\section*{Cyclic removal with self-limiting oxide growth}

\textbf{Lecturer:} Take a blanket tungsten film in a slurry containing ferric ions and peroxide. Our model has one reaction product, tungsten trioxide, and one way for tungsten to leave: an abrasive event strips the trioxide. Let $h$ be the local oxide thickness. Between events it obeys
\begin{equation}
\frac{dh}{dt}=k\,e^{-h/h_0},
\label{eq:law}
\end{equation}
where $k$ is the growth rate of oxide on bare metal and $h_0$ is the thickness over which growth slows by a factor $e$. Events hit each site at equal intervals $T$. Each takes all the oxide and no metal. The claim is that the metal surface recedes at the mean rate
\begin{equation}
\bar R=\frac{h_0}{\varphi T}\,\ln\!\left(1+\frac{kT}{h_0}\right),
\label{eq:result}
\end{equation}
where $\varphi$ is the volume of oxide formed per volume of metal consumed.

\textbf{Student:} Why divide by $\varphi$? If the pad strips a thickness $h$ of oxide, I would say the film got thinner by $h$.

\textbf{Lecturer:} Count tungsten atoms. Each formula unit of WO$_3$ holds one. Let $\Omega_{\rm ox}$ be the oxide volume per tungsten atom and $\Omega_{\rm W}$ the metal volume per atom. An oxide of thickness $h$ holds $h/\Omega_{\rm ox}$ tungsten atoms per unit area. If the lateral area stays fixed, those atoms came from a metal thickness $m$ with
\begin{equation}
\frac{m}{\Omega_{\rm W}}=\frac{h}{\Omega_{\rm ox}},
\qquad
m=\frac{h}{\varphi},
\qquad
\varphi=\frac{\Omega_{\rm ox}}{\Omega_{\rm W}}.
\label{eq:volume}
\end{equation}

\textbf{Student:} But the outer surface still drops by $h$ when the oxide comes off.

\textbf{Lecturer:} It drops by $h$ at the strip, but it moved during growth too. The metal interface sank by $h/\varphi$ while an oxide of thickness $h$ grew on it, so the outer surface rose by $h-h/\varphi$. Over the whole cycle the drop is
\begin{equation}
h-\left(h-\frac{h}{\varphi}\right)=\frac{h}{\varphi}.
\end{equation}
The geometry and the atom count agree.

\subsection*{First derivation: follow one site through time}

\textbf{Student:} Then I need the thickness at the moment of the strip. Can't I use $kT$?

\textbf{Lecturer:} That would hold the bare-metal rate throughout the interval, while (\ref{eq:law}) lowers the rate as soon as $h$ exceeds zero. So solve the equation. Start the clock just after a strip, with $h(0)=0$, and separate the variables:
\begin{equation}
\int_0^{h(t)}e^{h'/h_0}\,dh'=\int_0^t k\,dt'.
\end{equation}
The left side is $h_0\left(e^{h(t)/h_0}-1\right)$ and the right side is $kt$. Therefore
\begin{equation}
e^{h(t)/h_0}=1+\frac{kt}{h_0},
\qquad
h(t)=h_0\ln\!\left(1+\frac{kt}{h_0}\right).
\label{eq:trajectory}
\end{equation}

\textbf{Student:} Let me check it. The derivative is $k/(1+kt/h_0)$, and $k\,e^{-h/h_0}$ is $k$ divided by the same bracket. They match, and $h(0)=0$.

\textbf{Lecturer:} Good. The event at $t=T$ takes off the thickness
\begin{equation}
H=h(T)=h_0\ln\!\left(1+\frac{kT}{h_0}\right).
\label{eq:H}
\end{equation}
By (\ref{eq:volume}) it carries away tungsten equivalent to a metal thickness $H/\varphi$. The site is bare again, so the next cycle repeats this one. After $N$ cycles the loss is $NH/\varphi$ in a time $NT$, and
\begin{equation}
\bar R=\frac{NH/\varphi}{NT}=\frac{H}{\varphi T}
=\frac{h_0}{\varphi T}\ln\!\left(1+\frac{kT}{h_0}\right).
\end{equation}

\textbf{Student:} You stopped the clock on a strip. Suppose I stop partway through a cycle.

\textbf{Lecturer:} Let the total time be $NT+s$ with $0\le s<T$. The tungsten carried away is still $NH/\varphi$, so the measured mean is
\begin{equation}
\frac{NH}{\varphi(NT+s)}=\bar R\,\frac{N}{N+s/T}.
\end{equation}
Its fractional shortfall is $(s/T)/(N+s/T)$, which is less than $1/(N+1)$. The long-time mean is therefore $\bar R$ wherever you stop.

\subsection*{Second derivation: take a census of the wafer}

\textbf{Student:} One site isn't a wafer. At any instant some sites are bare and others are about to be stripped. Can I get the rate from that picture without following anybody through time?

\textbf{Lecturer:} Yes, with a conservation law in thickness. Divide the wafer into many small sites of equal area, all with the same $k$, $h_0$ and $T$. Spread their strip times evenly over the interval, and wait until each site has been stripped at least once. The ages since the last strip are then spread evenly between $0$ and $T$, and this spread stays the same as time passes. So the distribution of thickness is steady.

Let $p(h)\,dh$ be the fraction of area with oxide thickness between $h$ and $h+dh$. All sites start bare and grow for the same time under the same law, so all are stripped at one common thickness $H$. Treat $H$ as unknown; I shall not use (\ref{eq:trajectory}) or (\ref{eq:H}).

\textbf{Student:} Then what fixes $p$?

\textbf{Lecturer:} A flux. Write $g(h)=k\,e^{-h/h_0}$ for the growth rate. The fraction of area that passes upward through thickness $h$ per unit time is
\begin{equation}
j(h)=g(h)\,p(h).
\end{equation}
Choose two levels $h_1<h_2$ between $0$ and $H$. No site is stripped between them, so the area fraction lying there changes at the rate $j(h_1)-j(h_2)$. In the steady state this is zero, and $j$ is the same at all levels.

\textbf{Student:} Constant, but what constant?

\textbf{Lecturer:} The stripping rate. Each site is stripped once per interval $T$, and the strip times are evenly spread, so the area fraction stripped per unit time is $1/T$. Those sites reach the top of the range at that rate. Hence $j=1/T$ and
\begin{equation}
p(h)=\frac{1}{T\,g(h)}=\frac{e^{h/h_0}}{kT},
\qquad 0<h<H.
\label{eq:census}
\end{equation}

\textbf{Student:} It increases with $h$. More area sits near the top of the range than near bare metal?

\textbf{Lecturer:} Yes. Growth is slower there, so the same flux needs a larger population. The fractions must add up to one, which fixes $H$:
\begin{equation}
1=\int_0^H\frac{e^{h/h_0}}{kT}\,dh
=\frac{h_0}{kT}\left(e^{H/h_0}-1\right),
\qquad
H=h_0\ln\!\left(1+\frac{kT}{h_0}\right).
\label{eq:norm}
\end{equation}
Now count metal at the buried interface, where it turns into oxide. A site with oxide thickness $h$ loses metal at the rate $g(h)/\varphi$. The area mean is
\begin{equation}
\bar R=\frac1\varphi\int_0^H g(h)\,p(h)\,dh
=\frac1\varphi\int_0^H\frac{dh}{T}
=\frac{H}{\varphi T}.
\end{equation}
With $H$ from (\ref{eq:norm}), this is (\ref{eq:result}).

\textbf{Student:} That is the rate at which metal is oxidised. You promised a removal rate.

\textbf{Lecturer:} The steady census closes that gap. The oxide on the wafer holds a constant amount of tungsten, because $p(h)$ doesn't change. Tungsten therefore leaves in the debris as fast as it enters the oxide.

\textbf{Student:} I still suspect you of doing the same calculation twice. The integral of $e^{h/h_0}$ turned up both times.

\textbf{Lecturer:} Both routes use the same growth law, so its reciprocal appears in both. It has different jobs. In the first route its integral is the time one site takes to reach a thickness, and the loss is counted in the debris. In the second it is a sum of area fractions, and the loss is counted at the metal interface at one instant. The first solves an initial-value problem; the second solves a steady continuity equation and normalises the answer.

\subsection*{Numbers, and a tempting shortcut}

\textbf{Student:} Give me a case.

\textbf{Lecturer:} Set the strip interval to 0.1 s. For the model film, assume $k=$ 100 nm/s, $h_0=$ 0.5 nm and $\varphi=$ 3. Then $kT/h_0=$ 20, and each event strips 1.52 nm of oxide. The metal loss per event is 0.507 nm, and the mean removal rate is 5.07 nm/s. These are results of the model with its assumed parameters.

\textbf{Student:} Couldn't I find the mean oxide thickness and put it into the growth law? One thickness, one rate.

\textbf{Lecturer:} Test it. From (\ref{eq:census}), integration by parts gives
\begin{equation}
\bar h=\int_0^H h\,p(h)\,dh
=h_0\left[\left(1+\frac{h_0}{kT}\right)
\ln\!\left(1+\frac{kT}{h_0}\right)-1\right].
\end{equation}
In our case $\bar h$ is 1.10 nm. Your shortcut, $k\,e^{-\bar h/h_0}/\varphi$, gives 3.71 nm/s, below the value of $\bar R$.

\textbf{Student:} Is that an accident of the numbers?

\textbf{Lecturer:} No. The function $e^{-h/h_0}$ is strictly convex and the thickness varies over the wafer. Jensen's inequality then puts the mean of the function above the function of the mean. The shortcut is too low for every positive $k$, $h_0$ and $T$.

\textbf{Student:} Then let me try another lever. If I strip twice as often, do I remove twice as much?

\textbf{Lecturer:} Write $x=kT/h_0$ for the original interval. Halving $T$ multiplies the rate by
\begin{equation}
\frac{\bar R(T/2)}{\bar R(T)}
=\frac{2\ln(1+x/2)}{\ln(1+x)}.
\end{equation}
Since $\ln(1+x/2)<\ln(1+x)$, the factor is below 2. Since $(1+x/2)^2=1+x+x^2/4>1+x$, it is above 1. Here it is 1.58. More frequent stripping raises the rate, but less than in proportion, because each event finds a thinner oxide.

\textbf{Student:} Where does that gain end?

\textbf{Lecturer:} As $T\to0$ at fixed $k$ and $h_0$, $\ln(1+x)/x\to1$, so
\begin{equation}
\bar R\to\frac{k}{\varphi}.
\end{equation}
The metal then stays nearly bare and the chemistry sets the rate, which for our parameters is 33.3 nm/s. In the opposite limit,
\begin{equation}
\frac{\varphi T\bar R}{h_0}-\ln\frac{kT}{h_0}
=\ln\!\left(1+\frac{h_0}{kT}\right)\to0
\qquad (kT/h_0\to\infty).
\end{equation}
The loss per event then grows as the logarithm of the interval. Multiplying $k$ by a fixed factor $c>1$ adds a metal loss per event that tends to $(h_0/\varphi)\ln c$.

The limit $T\to0$, where the gain from more frequent stripping ends, can be seen by plotting $\bar R$ against $T$ on logarithmic axes, with $k=$ 100 nm/s, $h_0=$ 0.5 nm and $\varphi=$ 3 held fixed. Toward short intervals the curve levels off at $k/\varphi$. Toward long ones it steepens through $T=h_0/k$, where $kT/h_0=1$, and the rate keeps falling.

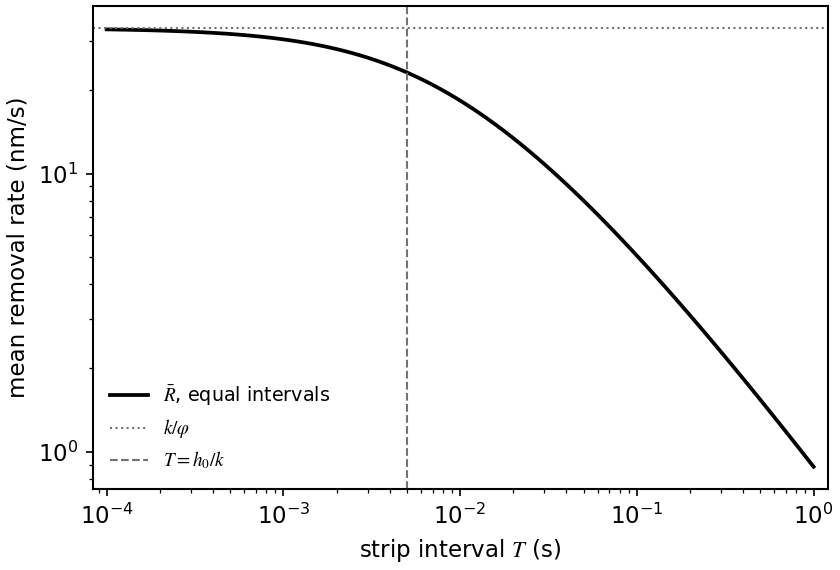

\subsection*{What each route assumes}

\textbf{Student:} Now the fine print. What do both routes need?

\textbf{Lecturer:} They share these premises:
\begin{itemize}
\item Growth follows (\ref{eq:law}) with constant $k$ and $h_0$, and depends on the local thickness alone.
\item The oxide doesn't dissolve between events. All oxidised tungsten stays in the film until the strip.
\item Each event is instantaneous, removes all the oxide and removes no metal.
\item The intervals at each site are equal.
\item The lateral area is fixed and $\varphi$ is constant, so (\ref{eq:volume}) holds.
\end{itemize}

\textbf{Student:} And the first route by itself?

\textbf{Lecturer:} It needs a site that is bare at the start, and a mean taken over whole cycles or over a long time. It asks nothing of the neighbouring sites. If the whole wafer were stripped in unison, the long-time mean would still be $\bar R$.

\textbf{Student:} Would the census survive that?

\textbf{Lecturer:} Not as I wrote it. With stripping in unison the thickness distribution isn't steady. The oxidation rate, expressed as metal thickness per time, would fall during each interval from $k/\varphi$ to $k/[\varphi(1+kT/h_0)]$. In our case that is from 33.3 nm/s to 1.59 nm/s. The second route needs many equivalent sites, strip times evenly spread, and a start-up period that has passed. In return it gives the mean at one instant, with no average over time.

\textbf{Student:} I want to attack the equal intervals. Abrasive particles don't carry clocks. Suppose $T$ is the mean of random intervals.

\textbf{Lecturer:} Then the result changes. Let the intervals $\tau$ be independent, with one common distribution of mean $T$. By the law of large numbers, the long-time rate is the mean loss per event divided by the mean interval:
\begin{equation}
\bar R_{\rm random}=\frac{h_0}{\varphi T}
\left\langle\ln\!\left(1+\frac{k\tau}{h_0}\right)\right\rangle.
\end{equation}
The logarithm is strictly concave in $\tau$, so Jensen's inequality gives $\bar R_{\rm random}<\bar R$ whenever the intervals vary. For an exponential distribution, put $\tau=Tq$:
\begin{equation}
\bar R_{\rm random}=\frac{h_0}{\varphi T}
\int_0^\infty e^{-q}\ln\!\left(1+\frac{kTq}{h_0}\right)dq.
\end{equation}
With our parameters this is 4.32 nm/s, against 5.07 nm/s for equal intervals.

\textbf{Student:} So a long wait doesn't repay what the short ones lose.

\textbf{Lecturer:} That is the concavity in words. The extra oxide grown in a long interval is less than the oxide lost by shortening another interval by the same amount. Equal spacing gives the largest mean removal rate for a given mean interval, and (\ref{eq:result}) is that largest value.